# Sticking and loss probability of SiH₃ on a hydrogen-covered surface

## Model and conventions

A film of hydrogenated amorphous silicon grows at 250 °C from a low-power silane plasma. The model takes SiH₃ as the sole species that reacts at the surface. Let S be a surface site. It is either passivated (S–H) or carries a dangling bond (S•).

Two reactions change its state:

- abstraction: $\mathrm{SiH_3(g) + S{-}H \to SiH_4(g) + S^{\bullet}}$
- sticking: $\mathrm{SiH_3(g) + S^{\bullet} \to S{-}SiH_3}$

Conventions:

- $p_a$: probability that an impact on a passivated site abstracts its hydrogen.
- $p_s$: probability that an impact on a dangling bond ends in sticking.
- Both satisfy $0<p\le 1$. An impact that does not react returns the radical to the gas as SiH₃.
- $\theta$: mean fraction of sites that carry a dangling bond.
- $\Phi$: impinging flux, in radicals per area and time. $N_s$: sites per area. Each impact strikes one site.
- $s$: sticking probability, the fraction of all impacts that add a silicon atom to the film.
- $\beta$: loss probability, the fraction of all impacts from which the radical does not return as SiH₃. It counts both sticking and conversion to SiH₄.

**Site bookkeeping.** The adsorbed SiH₃ group is the new occupant of the struck position and counts as one passivated site. Its surplus hydrogen leaves by an elimination that neither creates nor removes dangling bonds. $N_s$ stays constant during growth.

**Result.** In the steady state

$$\theta=\frac{p_a}{p_a+p_s},\qquad s=\frac{p_a p_s}{p_a+p_s},\qquad \beta=2s .$$

None of the three depends on $\Phi$.

## Derivation 1: rate equation for the coverage

**Step 1. Balance.** Impacts fall on the sites without regard to their state. Per area and time, $\Phi(1-\theta)$ impacts strike passivated sites and $\Phi\theta$ strike dangling bonds. Abstraction creates one dangling bond and sticking removes one:

$$N_s\frac{d\theta}{dt}=\Phi\,p_a(1-\theta)-\Phi\,p_s\,\theta .$$

**Step 2. Remove the flux.** Define the dose as the mean number of impacts per site since the start,

$$x(t)=\frac{1}{N_s}\int_0^t\Phi(t')\,dt' .$$

Then $dx=\Phi\,dt/N_s$, and

$$\frac{d\theta}{dx}=p_a-q\,\theta,\qquad q=p_a+p_s .$$

The flux has dropped out, even if it varies in time.

**Step 3. Solve.** Multiply by $e^{qx}$:

$$\frac{d}{dx}\left(\theta e^{qx}\right)=p_a e^{qx}.$$

Integrate from 0 to $x$, with $\theta(0)=\theta_0$:

$$\theta e^{qx}-\theta_0=\frac{p_a}{q}\left(e^{qx}-1\right).$$

Hence

$$\theta(x)=\theta_\infty+(\theta_0-\theta_\infty)e^{-qx},\qquad \theta_\infty=\frac{p_a}{p_a+p_s}.$$

Since $q>0$, every initial coverage tends to $\theta_\infty$ as the dose grows without bound. At constant flux the time constant is

$$\tau=\frac{N_s}{\Phi(p_a+p_s)} .$$

The flux sets how fast the steady state is reached, not its coverage.

**Step 4. Sticking.** An impact sticks if it finds a dangling bond and then reacts:

$$s=p_s\theta .$$

With $\theta=\theta_\infty$ this is $s=p_ap_s/(p_a+p_s)$.

**Step 5. Loss.** Add the two reactive outcomes:

$$\beta=p_a(1-\theta)+p_s\theta .$$

Subtract $2s=2p_s\theta$ and compare with Step 2:

$$\beta-2s=p_a(1-\theta)-p_s\theta=\frac{d\theta}{dx}.$$

In the steady state the right side is zero, so $\beta=2s$. During a transient the difference between $\beta$ and $2s$ is the net number of dangling bonds made per impact.

## Derivation 2: the life cycle of one site

This route writes no balance of coverages. It follows one site from impact to impact and counts.

**Step 1. Define a cycle.** Start with a site that has just been passivated by sticking. Let $K_a$ be the number of impacts up to and including the one that abstracts its hydrogen. The site now has a dangling bond. Let $K_s$ be the number of further impacts up to and including the one that sticks. The site is passivated again, and the cycle is closed. Its length in impacts is

$$L=K_a+K_s .$$

**Step 2. Mean length.** Each impact on the passivated site fails to abstract with probability $1-p_a$, independently of earlier impacts. The probability that more than $k$ impacts are needed is therefore $(1-p_a)^k$. For a variable with values $1,2,\dots$ the mean is the sum of these tail probabilities:

$$\langle K_a\rangle=\sum_{k=0}^{\infty}(1-p_a)^k=\frac{1}{p_a}.$$

The same argument gives $\langle K_s\rangle=1/p_s$. The mean cycle length is

$$M=\langle L\rangle=\frac1{p_a}+\frac1{p_s}=\frac{p_a+p_s}{p_ap_s}.$$

**Step 3. Cycles per impact.** Let $C$ be the number of cycles completed after $n$ impacts on the site. Then

$$L_1+\dots+L_C\;\le\; n\;<\;L_1+\dots+L_{C+1}.$$

The lengths $L_i$ are independent, have the same distribution and have a finite mean. By the strong law of large numbers, both outer sums divided by $C$ tend to $M$ as $n\to\infty$. So $n/C\to M$, that is

$$\frac{C}{n}\to\frac1M .$$

If the site starts with a dangling bond, one incomplete cycle of finite length comes first. Its contribution vanishes after division by $n$.

**Step 4. Sticking.** Each completed cycle contains one sticking event, its last impact. The number of sticking events in $n$ impacts is $C$, hence

$$s=\frac1M=\frac{p_ap_s}{p_a+p_s}.$$

**Step 5. Loss.** Each completed cycle consumes two radicals: one leaves as SiH₄ and one stays in the film. The unfinished cycle adds at most one more loss, by abstraction. The number of losses lies between $2C$ and $2C+1$. Divide by $n$ and let $n\to\infty$:

$$\beta=\frac2M=2s .$$

The factor 2 is the number of radicals spent per cycle.

**Step 6. Coverage.** Take a constant flux. The waiting times between impacts on the site are independent, have the same distribution with mean $N_s/\Phi$, and do not depend on the outcomes of the impacts. The site carries a dangling bond for $K_s$ waiting times per cycle, and is passivated for $K_a$ of them. The mean durations are

$$t_{\bullet}=\frac{N_s}{\Phi p_s},\qquad t_{\mathrm H}=\frac{N_s}{\Phi p_a}.$$

The long-run fraction of time with a dangling bond is

$$\frac{t_\bullet}{t_\bullet+t_{\mathrm H}}=\frac{1/p_s}{1/p_a+1/p_s}=\frac{p_a}{p_a+p_s}.$$

The flux cancels because it scales both durations alike. All sites obey the same statistics, so the average of this fraction over the sites is the time average of the coverage. In the steady state the coverage is constant and equals that average. This is $\theta$.

## What each route assumes

**Both routes**

- SiH₃ alone changes the state of a site. There is no thermal loss of hydrogen that leaves dangling bonds, and no reaction with atomic hydrogen, ions or other radicals.
- A radical reacts at the site it strikes or returns to the gas. It does not migrate, and it does not combine with another radical on the surface.
- $p_a$ and $p_s$ are positive constants, the same for all sites of one kind.
- The site bookkeeping above holds.

**Derivation 1**

- The impacts on passivated and dangling sites are in the ratio $(1-\theta):\theta$.
- The reaction probability depends on the state of the struck site alone. The balance is then linear in $\theta$, and correlations between neighbouring sites do not enter the mean.
- The flux may vary in time, provided the dose grows without bound.

**Derivation 2**

- Successive cycles are independent and have the same distribution, with a finite mean length.
- The values of $s$ and $\beta$ need no statement about the times of the impacts, since they are ratios of counts.
- The coverage needs the constant flux and the waiting times of Step 6.
- The geometric distribution enters through its mean alone. If abstraction takes $\nu_a$ impacts on average and sticking takes $\nu_s$, under any other law with independent cycles, Steps 3 to 5 give $s=1/(\nu_a+\nu_s)$ and again $\beta=2s$.

**Which premise carries the flux independence.** Let passivated sites also lose hydrogen thermally at a rate $k_d$ per site, each loss leaving one dangling bond. Set $\kappa=k_dN_s/\Phi$, the thermal rate divided by the impact rate per site. The steady balance becomes

$$(p_a+\kappa)(1-\theta)=p_s\theta\quad\Rightarrow\quad\theta=\frac{p_a+\kappa}{p_a+p_s+\kappa}.$$

Now $\theta$ depends on $\Phi$ through $\kappa$. The loss probability follows from the same balance:

$$\beta=p_a(1-\theta)+p_s\theta=2s-\kappa(1-\theta).$$

Some dangling bonds are then made without spending a radical, so $\beta<2s$. Both the flux independence and the factor 2 rest on $\kappa=0$.

## Numbers for a model surface

Assumed parameters: $p_a=$ 0.15, $p_s=$ 0.6, $N_s=$ 8 × 10¹⁴ cm⁻², and a silicon density in the film of $n_{\mathrm{Si}}=$ 5 × 10²² cm⁻³. The results below belong to this model.

**Flux.** Let $n_{\mathrm{in}}$ be the density of radicals moving towards the surface, counted just above it. Their velocities are taken as the inward half of a Maxwell distribution at the film temperature $T$. The mean normal velocity of this half is

$$\frac{\int_0^\infty v\,e^{-mv^2/2k_BT}dv}{\int_0^\infty e^{-mv^2/2k_BT}dv}=\sqrt{\frac{2k_BT}{\pi m}},\qquad \Phi=n_{\mathrm{in}}\sqrt{\frac{2k_BT}{\pi m}} .$$

The outward-moving radicals do not enter, so this form needs no correction for the loss at the surface. With $m=$ 31.11 amu and an assumed $n_{\mathrm{in}}=$ 2 × 10¹¹ cm⁻³, the flux is 5.97 × 10¹⁵ cm⁻² s⁻¹.

**Growth rate.** Each sticking event adds one silicon atom, so $G=s\Phi/n_{\mathrm{Si}}$.

| Quantity | Expression | Value |
|---|---|---|
| dangling-bond coverage | $p_a/(p_a+p_s)$ | 0.200 |
| sticking probability | $p_ap_s/(p_a+p_s)$ | 0.120 |
| loss probability | $2s$ | 0.240 |
| impacts per cycle | $1/p_a+1/p_s$ | 8.33 |
| duration of a cycle | $MN_s/\Phi$ | 1.12 s |
| relaxation time | $N_s/[\Phi(p_a+p_s)]$ | 0.179 s |
| growth rate | $s\Phi/n_{\mathrm{Si}}$ | 0.143 nm/s |

**Check by cycles.** One cycle deposits one silicon atom per site, a thickness $N_s/n_{\mathrm{Si}}=$ 0.160 nm. Division by the duration of a cycle gives 0.143 nm/s, the growth rate in the table.

**Tenfold flux.** With ten times the density $n_{\mathrm{in}}$, the relaxation time falls to 0.0179 s and the growth rate rises to 1.43 nm/s. The values of $\theta$, $s$ and $\beta$ stay as they are.

## Consequences

**Reciprocals add.** From $1/s=1/p_a+1/p_s$, $s$ is smaller than either probability. The loss probability is the harmonic mean of $p_a$ and $p_s$ and lies between them, or equals both if they are equal. Since $p_s\le1$,

$$s\le\frac{p_a}{1+p_a}.$$

For the assumed $p_a$ this bound is 0.130: a more reactive dangling bond cannot raise $s$ beyond it.

**Sensitivity.** Differentiate $\ln s=\ln p_a+\ln p_s-\ln(p_a+p_s)$:

$$\frac{\partial\ln s}{\partial\ln p_a}=1-\theta,\qquad\frac{\partial\ln s}{\partial\ln p_s}=\theta .$$

In the model these are 0.800 and 0.200. Abstraction has the stronger control over growth, because it is the slower of the two steps.

**Inversion.** $s$ and $\beta$ contain the same combination of $p_a$ and $p_s$, so knowing both does not separate the two. The coverage supplies the missing equation:

$$p_a=\frac{\beta}{2(1-\theta)},\qquad p_s=\frac{\beta}{2\theta}.$$

Made-up readings $\beta=$ 0.26 and $\theta=$ 0.16 give $p_a=$ 0.155 and $p_s=$ 0.812. The conditions $p_a\le1$ and $p_s\le1$ require $\beta/2\le\theta\le1-\beta/2$, which these readings satisfy.

**Start of growth.** On a fully passivated surface $\theta_0=0$, and $s(x)=s_\infty(1-e^{-qx})$, where $s_\infty$ is the steady value. The first impacts do not stick. Compared with growth at the steady rate from the start, the number of silicon atoms missing per site is

$$\int_0^\infty\left[s_\infty-s(x)\right]dx=\frac{s_\infty}{q}=\theta_\infty(1-\theta_\infty).$$

In the model this is 0.160 atoms per site, or 0.0256 nm of film.

The plot below shows $\beta$ and $2s$ against the dose $x$ for an initially passivated surface, with $p_a=$ 0.15 and $p_s=$ 0.6 held fixed. The loss probability starts at $p_a$, because the first reactive impacts can only abstract hydrogen, while $2s$ starts at zero. The gap between the curves is the net number of dangling bonds made per impact; it closes as both approach the steady value 0.240.

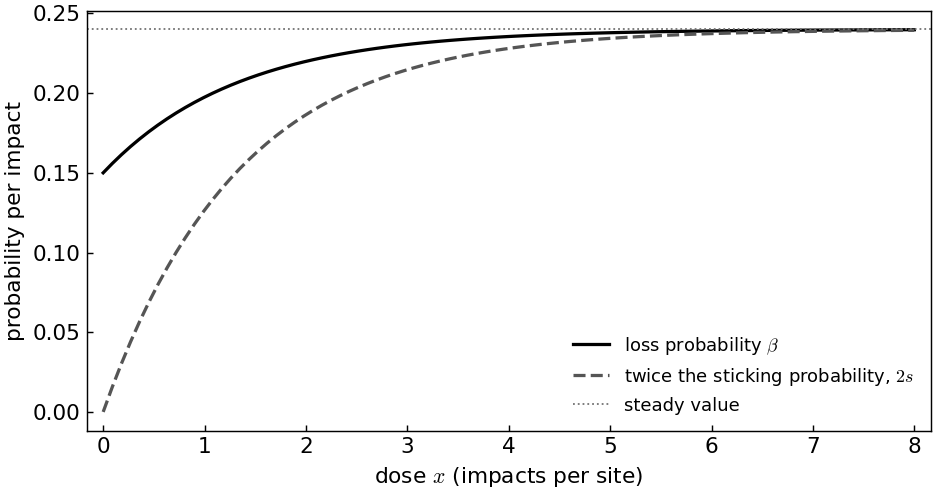

**Hydrogen budget.** One cycle brings in three hydrogen atoms by sticking and removes one by abstraction. The surface gains one silicon and two hydrogen atoms. A film with hydrogen fraction $c=\mathrm{H}/(\mathrm{H}+\mathrm{Si})$ stores $c/(1-c)$ hydrogen atoms per silicon atom. The elimination must therefore remove

$$2-\frac{c}{1-c}$$

hydrogen atoms per deposited silicon atom. For an assumed $c=$ 0.1 this is 1.89.